THICKNESS-COMPOSITION LAW OF GERMANIUM CONDENSATION

Law. A SiGe film on an insulator is thinned by oxidation from thickness h₀ to thickness h₁. Its mean germanium fraction rises from X₀ to X₁ according to

X₁ = X₀ h₀/h₁.

If all the silicon is removed, a germanium film of thickness X₀h₀ remains.

Premises
(a) Oxidation removes silicon from the film and no germanium.
(b) No germanium leaves through the buried oxide, the growing oxide or the edges.
(c) The film keeps its lateral area A.
(d) The number of atoms per volume, n, is the same at every composition.

Conventions. Composition means atomic fraction of germanium: x is the local value, X the mean over the film. The film is Si₁₋ₓGeₓ, and thickness means the thickness of the remaining SiGe, without oxide. Premises (a) to (c) hold throughout. Premise (d) holds except in Problems 4 and 6(e), where the atomic volume depends on composition.

PROBLEM 1. The law from counting atoms

Show that Xh is constant during condensation, that h cannot fall below X₀h₀ while the premises hold, and that the thickness lost, h₀ − h, is the thickness equivalent of the silicon removed.

Solution. The film holds nAh atoms, of which nAhX are germanium. By (a) and (b) the germanium number does not change, so

nAhX = nAh₀X₀, hence Xh = X₀h₀.

Setting h = h₁ gives the law. Since X ≤ 1, it follows that h = X₀h₀/X ≥ X₀h₀. Equality requires X = 1, which means that no silicon is left.

The silicon number is nAh(1 − X) = nA(h − X₀h₀). Its decrease from the start is nA(h₀ − h). This is the number of atoms in a film layer of thickness h₀ − h, as claimed.

PROBLEM 2. The law for a film that is not uniform

Germanium rejected by the oxidation front has to diffuse into the film. Show that Xh remains constant whatever the diffusion coefficient D and the speed of the front, provided X is the mean composition.

Solution. Let z run from the buried oxide at z = 0 to the oxidation front at z = h(t), and let v = −dh/dt be the thinning speed. Divide the germanium flux by n and call the result j:

j = −D ∂x/∂z, ∂x/∂t = −∂j/∂z.

D may depend on x, z and t. Two boundary conditions express that germanium stays in the film.

At the buried oxide: j(0) = 0.
At the front, which moves with velocity −v: j(h) + v x(h) = 0, or D ∂x/∂z = v x.

The composition therefore rises towards a moving front wherever x > 0 there. The germanium content is Xh = ∫₀ʰ x dz. Differentiating an integral with a moving upper limit gives

d(Xh)/dt = −v x(h) + ∫₀ʰ (∂x/∂t) dz
= −v x(h) − j(h) + j(0) = 0.

So Xh = X₀h₀ for every D and every v(t) compatible with these conditions.

The silicon balance agrees. At constant n the silicon flux is −j, so silicon crosses the front at the rate −j(h) + v[1 − x(h)] = v x(h) + v − v x(h) = v, in the same units. All the thickness lost is silicon.

PROBLEM 3. How far the front composition exceeds the mean

Take a constant D and a front with v = K/h, where K is constant, and define P = K/D > 0. Show that the profile

x(z,t) = X exp(Pζ²/2)/F, with ζ = z/h and F = ∫₀¹ exp(Pu²/2) du,

satisfies all the conditions of Problem 2 if the film starts with a profile of this shape. Find the thickness h* at which the front composition reaches 1.

Solution. The answer is h* = X₀h₀ exp(P/2)/F, which is larger than X₀h₀.

Try x = g(ζ)/h. With dh/dt = −K/h, the derivatives are

∂x/∂t = (K/h³)(g + ζg′) = (K/h³)(ζg)′,
∂²x/∂z² = g″/h³.

The diffusion equation becomes g″ = P(ζg)′. One integration gives g′ = Pζg + C. The condition j(0) = 0 means g′(0) = 0, so C = 0 and

g = g(0) exp(Pζ²/2).

The front condition D ∂x/∂z = v x reads D g′(1)/h² = K g(1)/h², or g′(1) = P g(1). The solution fulfils it.

The germanium content is Xh = ∫₀ʰ x dz = g(0)F. Hence g(0) = Xh/F, which gives the stated profile. Its end values are

front: X exp(P/2)/F,
buried oxide: X/F.

Their ratio is exp(P/2), so the profile becomes uniform as P → 0.

The front reaches x = 1 when X = F exp(−P/2). Inserting X = X₀h₀/h yields h*. The integrand of F is below exp(P/2) for all u < 1, so F < exp(P/2) and h* > X₀h₀. Beyond this point the rate law v = K/h would demand x > 1 at the front, so it cannot continue under the premises. The endpoint X₀h₀ can then be approached only with a different course of v.

PROBLEM 4. The law when the atomic volume depends on composition

Replace premise (d) by a volume per atom w(1 + βx), with constants w and β > −1. This is the volume in the film as it stands, any strain included. Let X now be the fraction of all atoms in the film that are germanium. Show that

h₁ = h₀ (X₀/X₁) (1 + βX₁)/(1 + βX₀).

Solution. Let G and S be the numbers of germanium and silicon atoms per area. Summing the atomic volumes gives the thickness

h = w[S + (1 + β)G] = w(G + S)(1 + βX).

Since G = X(G + S), this can be written

h = wG(1 + βX)/X.

G is conserved. Dividing the expression at the end by the expression at the start removes wG and gives the stated formula.

For β = 0 the law of Problem 1 returns. For β > 0 and X₁ > X₀ the last factor exceeds 1, so the film ends thicker than the constant-density law says. The pure germanium endpoint becomes

h₀X₀(1 + β)/(1 + βX₀).

PROBLEM 5. Composition as a function of the oxide grown

Return to constant n. Let every removed silicon atom enter one SiO₂ unit of the oxide on top, which starts at zero thickness, keeps the area A and loses no material. Let r be the volume per SiO₂ unit divided by the volume per film atom. Show that after growth of an oxide of thickness s

X = X₀/[1 − s/(r h₀)], dX/ds = X²/(r X₀h₀).

Solution. By Problem 1, n(h₀ − h) silicon atoms per area have left the film. Each makes a volume r/n of oxide, so

s = r(h₀ − h), or h = h₀ − s/r.

Putting this h into X = X₀h₀/h gives the first formula. For the second, differentiate X = X₀h₀/h with dh/ds = −1/r:

dX/ds = X₀h₀/(r h²) = X²/(r X₀h₀).

Equal steps of oxide thickness therefore raise the composition by growing amounts. Solved for the oxide thickness, the first formula reads

s = r h₀(1 − X₀/X).

PROBLEM 6. Condensing a 30 nm film from Si0.7Ge0.3 to Si0.4Ge0.6

Find
(a) the final thickness and the thickness left if condensation goes on to pure germanium;
(b) the share of the silicon that must be oxidised to reach the target;
(c) the oxide thickness that marks the target, and the sensitivity of the composition to further oxidation;
(d) the composition at the two faces of the film at the target;
(e) the change in (a) when the atomic volume depends on composition.

For (c), use an assumed volume ratio r = 2.2. For (d), use the profile of Problem 3 with an assumed P = 0.2. For (e), use an assumed β = 0.1. Results that contain these parameters belong to the model film.

Solution. The target film is 15 nm thick, and complete condensation leaves 9 nm of germanium.

(a) The conserved product is

X₀h₀ = 0.3 × 30 nm = 9 nm.

Dividing by the target composition gives

h₁ = 9 nm/0.6 = 15 nm.

At X = 1 the thickness equals the conserved product itself.

(b) In thickness equivalents the balance is:

Start: germanium 9 nm, silicon 21 nm.
Target: germanium 9 nm, silicon 6 nm.

The silicon removed is h₀ − h₁ = 15 nm, which is 71.4 percent of the silicon present at the start.

(c) Problem 5 gives the oxide thickness at the target:

s = r(h₀ − h₁) = 33 nm.

Complete condensation corresponds to s = 46.2 nm. The slope dX/ds is 0.00455 per nm of oxide at the start and 0.0182 per nm at the target. The ratio of the slopes is (X₁/X₀)² = 4.0, independent of r. An error in the oxide thickness thus changes the composition more strongly at the target than at the start.

The mean germanium fraction climbs ever more steeply as the oxide grows, and it pulls away from the straight line that continues its initial slope. Both are plotted against the oxide thickness s up to complete condensation, with h₀ = 30 nm, X₀ = 0.3 and the assumed r = 2.2 held fixed. The marked values cross on the curve at the target, X = 0.6 and s = 33 nm.

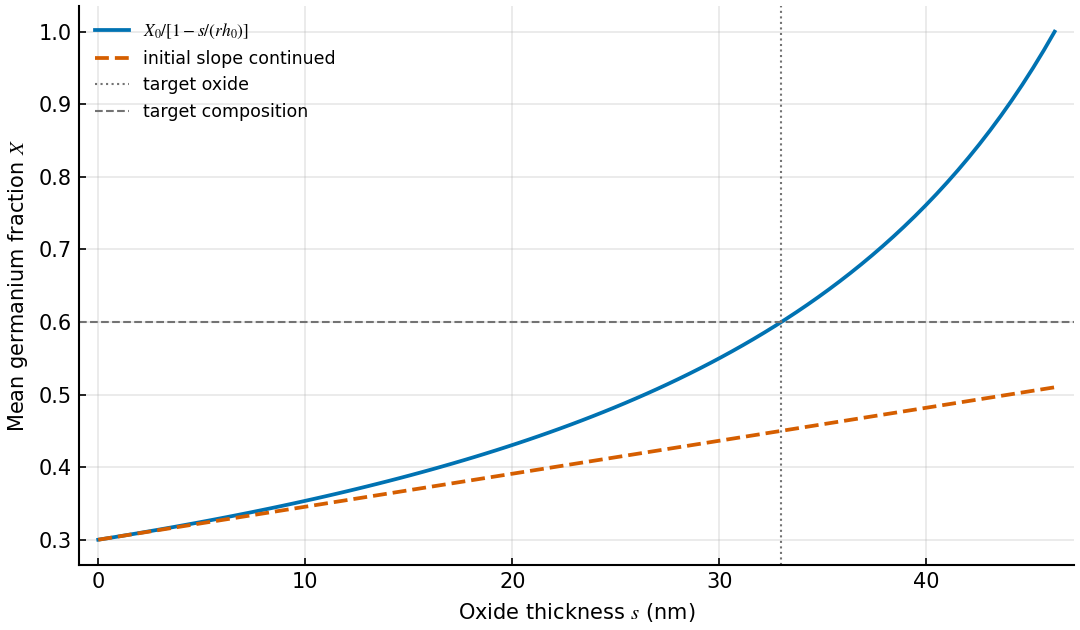

(d) For the assumed P, F = 1.034. With the mean at 0.6, the local compositions are

at the oxidation front: 0.641,
at the buried oxide: 0.580.

The mean, and with it h₁, is unchanged by this profile. The front would reach pure germanium at h* = 9.62 nm. This is below the target thickness, so the target is reached while the profile is still admissible.

(e) Problem 4 multiplies the target thickness by (1 + βX₁)/(1 + βX₀) and the endpoint by (1 + β)/(1 + βX₀). The results are

target: 15.4 nm,
pure germanium: 9.61 nm.

Under premises (a) to (d), doubling the germanium fraction halves the film thickness: from 30 nm to 15 nm.